SLIDE-FILM DAMPING: WHICH WAY, AND HOW MUCH?

Question
A silicon comb-drive shuttle oscillates at 20 kHz, parallel to a fixed wall across a gas gap d = 2 µm. Its lower face has area A = 0.02 mm². Assumed model gas: viscosity μ = 1.8 × 10⁻⁵ Pa s, density ρ = 1.2 kg/m³. Predict the change in the one-sided damping coefficient c when:
(a) the gap becomes 4 µm;
(b) the frequency becomes 2 MHz;
(c) μ doubles at fixed ρ;
(d) in a separate device with the same gas, frequency and face area A, the gap grows from πD/2 to πD, with D defined below.

Premises
Rigid plate, incompressible Newtonian gas, no slip, no pressure gradient, no edge effects. Convention: the drag in phase with the plate velocity is −c × velocity.

Result
Gas velocity: Re[U u(y) e^(iωt)], with y measured from the wall, u(0) = 0, u(d) = 1.
Momentum: iωρu = μu″.
Solution: u = sinh(ky)/sinh(kd), k = (1+i)/D, D = √(2μ/(ρω)), ω = 2πf.
The drag gives c = μA Re[u′(d)] = μA Re[k coth(kd)]. With z = d/D:

c = (μA/D) G(z), G(z) = [sinh 2z + sin 2z]/[cosh 2z − cos 2z].

Two forms for predictions
1) The partial-fraction series of coth gives
c = (μA/d) Q(z), Q(z) = zG(z) = 1 + Σₙ 8z⁴/(n⁴π⁴ + 4z⁴), n = 1, 2, 3, …
Every term grows with z. Dropping 4z⁴ from the denominators and using Σ 1/n⁴ = π⁴/90 gives
1 < Q(z) < 1 + 4z⁴/45 for z > 0.
Thus c → μA/d as z → 0. From G, c → μA/D as z → ∞.
2) Differentiation gives
G′(z) = −4 sinh 2z sin 2z/[cosh 2z − cos 2z]².

Reasoning first
Initially D = 15.5 µm and z = 0.129.

(a) c falls. The prefactor μA/d halves, while Q rises slightly. The factor lies between 1/2 and (1/2)(1 + 64z⁴/45) = 0.50020.

(b) c rises. The prefactor is fixed; z grows by √(f′/f) = 10 to 1.29. The factor lies between 1 and 1 + 4z⁴/45 = 1.25, with the new z.

(c) c rises by slightly less than 2. The prefactor doubles, but z falls by √2, so Q falls.

(d) c rises, although the gap widens. Here μA/D is fixed, and G′ > 0 for π/2 < z < π. Since G(π/2) = tanh(π/2) and G(π) = coth π, the factor is coth π · coth(π/2).

Calculation
Initial device: c = 1.80 × 10⁻⁷ kg/s.

(a) c = 9.00 × 10⁻⁸ kg/s; factor 0.50019.
(b) c = 2.21 × 10⁻⁷ kg/s; factor 1.226.
(c) c = 3.60 × 10⁻⁷ kg/s; factor 1.99996.
(d) The gap grows from 24.3 to 48.5 µm; c goes from 2.14 × 10⁻⁸ to 2.34 × 10⁻⁸ kg/s; factor 1.094.

Answer
Doubling the narrow gap nearly halves c; doubling μ nearly doubles it. Raising the frequency increases c through gas inertia, the z-dependent part of Q. Widening the gap lowers c up to d = πD/2, then raises it up to d = πD.

The damping coefficient falls to a minimum at d = πD/2, then climbs to a very shallow maximum at d = πD, just above the wide-gap limit μA/D. The curve shows c against the gap d at a fixed frequency of 20 kHz, with the face area A = 0.02 mm² and the gas properties μ and ρ of the initial device.

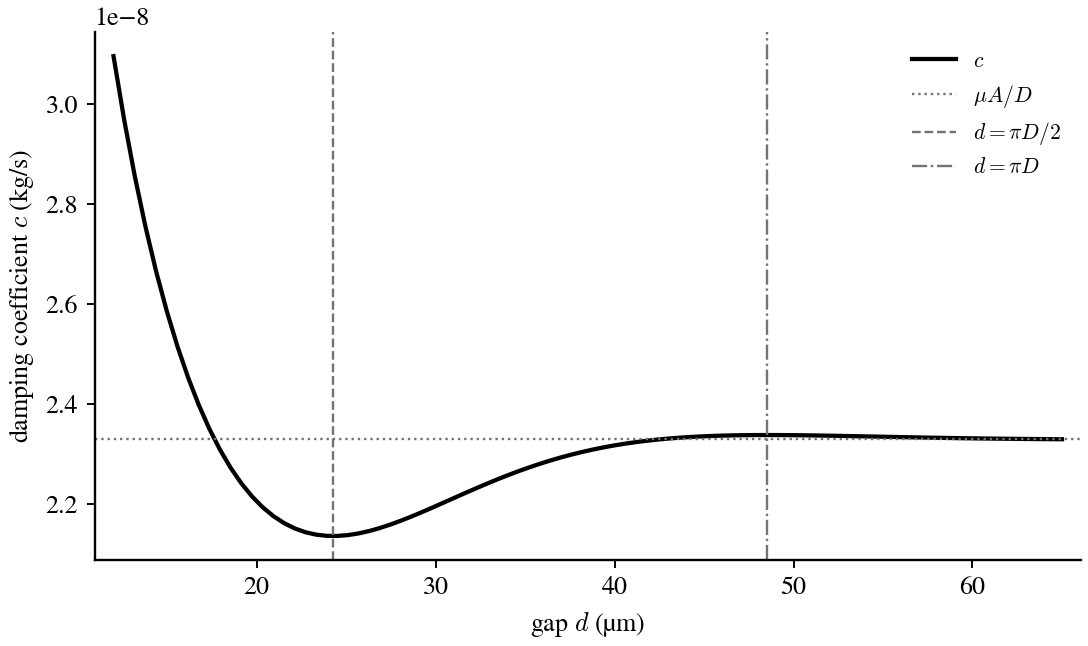

